# Mean breaking time of a driven harmonic Si–D bond

## Problem

A Si–D bond at a silicon–oxide interface is modelled as a ladder of equally spaced levels $n=0,1,\dots,N$, with $N=14$. The bond starts in level 0 and breaks on first reaching level $N$. Its depth $E_b=N\hbar\omega$, measured from the ground level, is assumed to be 2.5 eV. A Si–H ladder of the same depth is assumed to have $N$ = 10.

The bond makes random, memoryless jumps between neighbouring levels, at the rate $(n+1)P_u$ from $n$ to $n+1$ and at the rate $nP_d$ from $n$ to $n-1$. The coefficients are constant in time:

$$P_u=W+\frac{n_B}{\tau},\qquad P_d=W+\frac{n_B+1}{\tau},\qquad n_B=\frac{1}{e^{\hbar\omega/k_BT_L}-1}.$$

Hot carriers drive both directions with the same coefficient $W$, assumed to be 5.0 × 10⁹ s⁻¹. The lattice, at $T_L$ = 300 K, damps the vibration with a relaxation time $\tau$, assumed to be 10 ps. Both isotopes are given the same $W$ and $\tau$, and all results belong to this model.

(a) Derive the mean breaking time $T$.

(b) Find its limit for $P_u\ll P_d$ and bound the error of that limit.

(c) Evaluate $T$ for Si–D.

(d) Find $T$ when the drive $W$ is halved.

(e) Compare Si–D with Si–H, with and without the drive.

## Solution

### The premises

**Why 14 levels go with 10.** At a fixed force constant, $\omega\propto\mu^{-1/2}$, where $\mu$ is the reduced mass. At a fixed depth, therefore, $N\propto\mu^{1/2}$. Treat each bond as a free pair of atoms with masses 28 amu for Si, 1 amu for H and 2 amu for D. Then $10\sqrt{\mu_D/\mu_H}$ = 13.9, and the nearest integer is 14.

**Where the factors $n+1$ and $n$ come from.** For a coupling linear in the displacement $q$, golden-rule rates are proportional to

$$|\langle n+1|q|n\rangle|^2=\frac{\hbar(n+1)}{2\mu\omega},\qquad |\langle n-1|q|n\rangle|^2=\frac{\hbar n}{2\mu\omega}.$$

All other matrix elements of $q$ vanish. Equal spacing makes every upward jump absorb the same energy, so one $P_u$ and one $P_d$ serve the whole ladder.

### (a) The mean time

**The climb splits into stages.** Let $t_n$ be the mean time from arrival at level $n$ to the first arrival at $n+1$. These means are finite, since the ladder is finite and every upward rate is positive. No level can be skipped, so

$$T=\sum_{n=0}^{N-1}t_n .$$

**A fall has to be paid for twice.** The bond leaves level $n$ at the total rate $k_n=(n+1)P_u+nP_d$, after a mean wait $1/k_n$. With probability $nP_d/k_n$ the jump is downward. The bond then needs $t_{n-1}$ on average to regain level $n$. Having no memory, it needs the whole of $t_n$ again from there. Hence

$$t_n=\frac1{k_n}+\frac{nP_d}{k_n}\,(t_{n-1}+t_n).$$

Multiplying by $k_n$ and cancelling $nP_dt_n$ on both sides gives

$$(n+1)P_u\,t_n=1+nP_d\,t_{n-1},\qquad t_0=\frac1{P_u}. \tag{1}$$

The last stage is $t_{N-1}$. No downward rate out of level $N$ enters, and this is how absorption is imposed.

**One substitution removes the level dependence.** Put $r=P_d/P_u$ and $u_n=(n+1)P_ut_n$. Since $nP_dt_{n-1}=ru_{n-1}$, equation (1) becomes $u_n=1+ru_{n-1}$ with $u_0=1$. Thus $u_n=1+r+\dots+r^n$. Adding the stages and shifting the index by one gives

$$\boxed{T=\frac1{P_u}\sum_{n=1}^{N}\frac1n\sum_{m=0}^{n-1}\left(\frac{P_d}{P_u}\right)^m} \tag{2}$$

This holds for any constant positive $P_u$ and $P_d$. For $r\ne1$ the inner sum equals $(r^n-1)/(r-1)$.

### (b) The limit of weak excitation

**Collect equal powers first.** The power $r^m$ occurs in every term of (2) with $n>m$, so

$$T=\frac1{P_u}\sum_{m=0}^{N-1}g_m r^m,\qquad g_m=\sum_{n=m+1}^{N}\frac1n. \tag{3}$$

Let $x=P_u/P_d$ tend to zero at fixed $N$. The highest power dominates, and its coefficient is $g_{N-1}=1/N$. Therefore $T/T_0\to1$, where

$$\boxed{\frac1{T_0}=NP_u\left(\frac{P_u}{P_d}\right)^{N-1}} \tag{4}$$

**Why the exponent is $N-1$ and the prefactor $N$.** If the last jump is blocked, the stationary populations obey $(n+1)P_up_n=(n+1)P_dp_{n+1}$, so $p_n=p_0x^n$, with $p_0\to1$ as $x\to0$. Equation (4) is the resulting population $x^{N-1}$ of the highest bound level, multiplied by the rate $NP_u$ of the jump out of it.

**The limit underestimates the time.** Dividing (3) by $T_0$ and setting $k=N-1-m$ gives

$$\frac{T}{T_0}=\sum_{k=0}^{N-1}c_kx^k,\qquad c_k=N\sum_{n=N-k}^{N}\frac1n .$$

All coefficients are positive, with $c_0=1$ and $c_1=(2N-1)/(N-1)$. Each $c_k$ has $k+1$ terms, none larger than $N/(N-k)$. Also $N/(N-k)\le k+1$, because $(k+1)(N-k)-N=k(N-1-k)\ge0$. So $c_k\le(k+1)^2$. Extending the upper sum to infinity gives, for $N\ge2$ and $x<1$,

$$1+\frac{2N-1}{N-1}\,x\;\le\;\frac{T}{T_0}\;\le\;\frac{1+x}{(1-x)^3}. \tag{5}$$

### (c) Numbers for Si–D

**The rates.** The quantum is $\hbar\omega=E_b/14$ = 0.179 eV and $k_BT_L$ = 0.0259 eV, so $n_B$ = 0.00100. Then

- $P_u$ = 5.00 × 10⁹ s⁻¹ + 1.00 × 10⁸ s⁻¹ = 5.10 × 10⁹ s⁻¹,
- $P_d$ = 5.00 × 10⁹ s⁻¹ + 1.001 × 10¹¹ s⁻¹ = 1.051 × 10¹¹ s⁻¹,
- $r$ = 20.61 and $x$ = 0.0485.

**The time.** The double sum in (2) is the pure number 9.57 × 10¹⁵. Dividing by $P_u$ supplies the unit:

$T$ = 9.57 × 10¹⁵ / (5.10 × 10⁹ s⁻¹) = **1.88 × 10⁶ s**, or 21.7 days.

Equation (4) gives $T_0$ = 1.69 × 10⁶ s. The ratio $T/T_0$ = 1.109 lies between the bounds 1.101 and 1.217 set by (5).

**A stage time is not a residence time.** The last stage takes $t_{13}=u_{13}/(14P_u)$ = 1.78 × 10⁶ s, which is 94.8 % of $T$. A single visit to level 13 lasts on average just $1/k_{13}$ = 0.696 ps. The stage time includes all the falls to lower levels and all the climbs back.

### (d) Halving the drive

**The new time.** At $W$ = 2.5 × 10⁹ s⁻¹ the coefficients are $P_u$ = 2.60 × 10⁹ s⁻¹ and $P_d$ = 1.026 × 10¹¹ s⁻¹. Equation (2) gives $T$ = **1.63 × 10¹⁰ s**, longer by a factor of 8680.

**Fourteen steps do not give a fourteenth power.** Each term of (3) is proportional to $P_d^m/P_u^{m+1}$, and both coefficients have unit derivative with respect to $W$. Logarithmic differentiation gives

$$\nu\equiv-\frac{d\ln T}{d\ln W}=(\bar m+1)\frac{W}{P_u}-\bar m\,\frac{W}{P_d},\qquad \bar m=\frac{\sum_m m\,g_mr^m}{\sum_m g_mr^m}.$$

Since $\bar m\le N-1$ and $W<P_u$, the exponent satisfies $\nu<N$ at every drive. At the original drive, $\bar m$ = 12.89 and $\nu$ = 13.01.

A projection to lower drive with $T\propto W^{-N}$ therefore overestimates the lifetime. Here it would give $2^{14}$ times the result of (c), or 3.08 × 10¹⁰ s, too long by a factor of 1.89.

### (e) The isotope ratio

**With the drive.** The same formulas, at the original $W$, give:

| Quantity | Si–H | Si–D |
|---|---|---|
| $N$ | 10 | 14 |
| $\hbar\omega$ (eV) | 0.250 | 0.179 |
| $n_B$ | 6.31 × 10⁻⁵ | 0.00100 |
| $P_u$ (s⁻¹) | 5.01 × 10⁹ | 5.10 × 10⁹ |
| $x$ | 0.0477 | 0.0485 |
| $T_0$ (s) | 15.7 | 1.69 × 10⁶ |
| $T$ (s) | 17.4 | 1.88 × 10⁶ |

The Si–D bond lasts **1.08 × 10⁵** times as long. The drive supplies most of $P_u$ in both ladders, so their values of $x$ differ by just 1.8 %. With equal rates, (4) would give the ratio $(10/14)\,x^{-4}$, which is 1.29 × 10⁵ at the $x$ of Si–D. Each of the four extra levels contributes a factor $1/x$.

**Without the drive.** For $W=0$ one has $x=n_B/(n_B+1)=e^{-\hbar\omega/k_BT_L}$. Writing (4) as $NP_dx^N$ gives

$$\frac1{T_0}=\frac{N(n_B+1)}{\tau}\,e^{-E_b/k_BT_L}.$$

The exponential contains the depth and not the number of levels, so it cancels between the isotopes. The full sum (2) gives a Si–D to Si–H ratio of **0.715**, within one per cent of the prefactor ratio $10/14$. In this model the longer life of Si–D comes from the drive, which makes the factor per level nearly the same for two ladders with different numbers of levels.

The two lifetimes nearly coincide at the weakest drive and then separate by orders of magnitude, as the plot of (2) against $W$ shows for $E_b$ = 2.5 eV, $\tau$ = 10 ps and $T_L$ = 300 K. Each curve bends downward where $W$ becomes comparable to the thermal part $n_B/\tau$ of $P_u$, which is 6.31 × 10⁶ s⁻¹ for Si–H and 1.00 × 10⁸ s⁻¹ for Si–D. The Si–H curve therefore falls first, and at the assumed drive it lies below the Si–D curve by the factor 1.08 × 10⁵ found above.

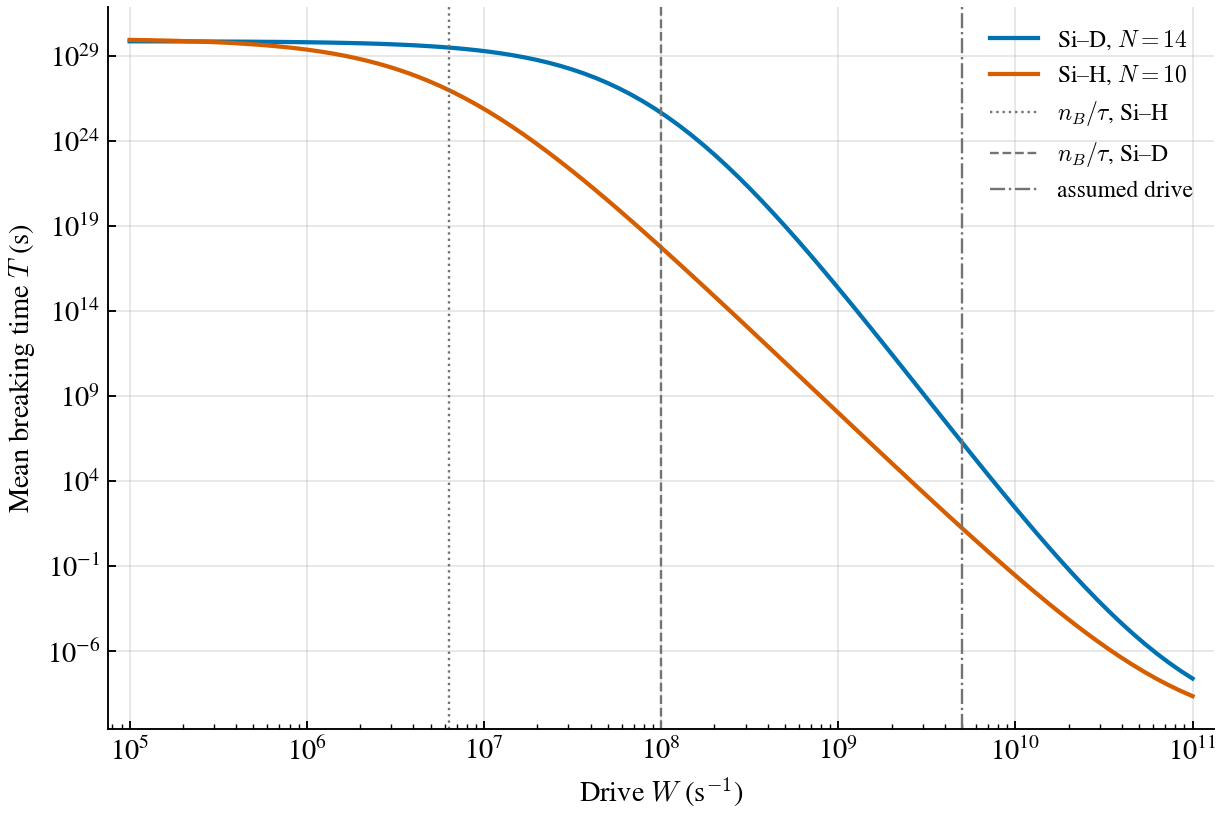

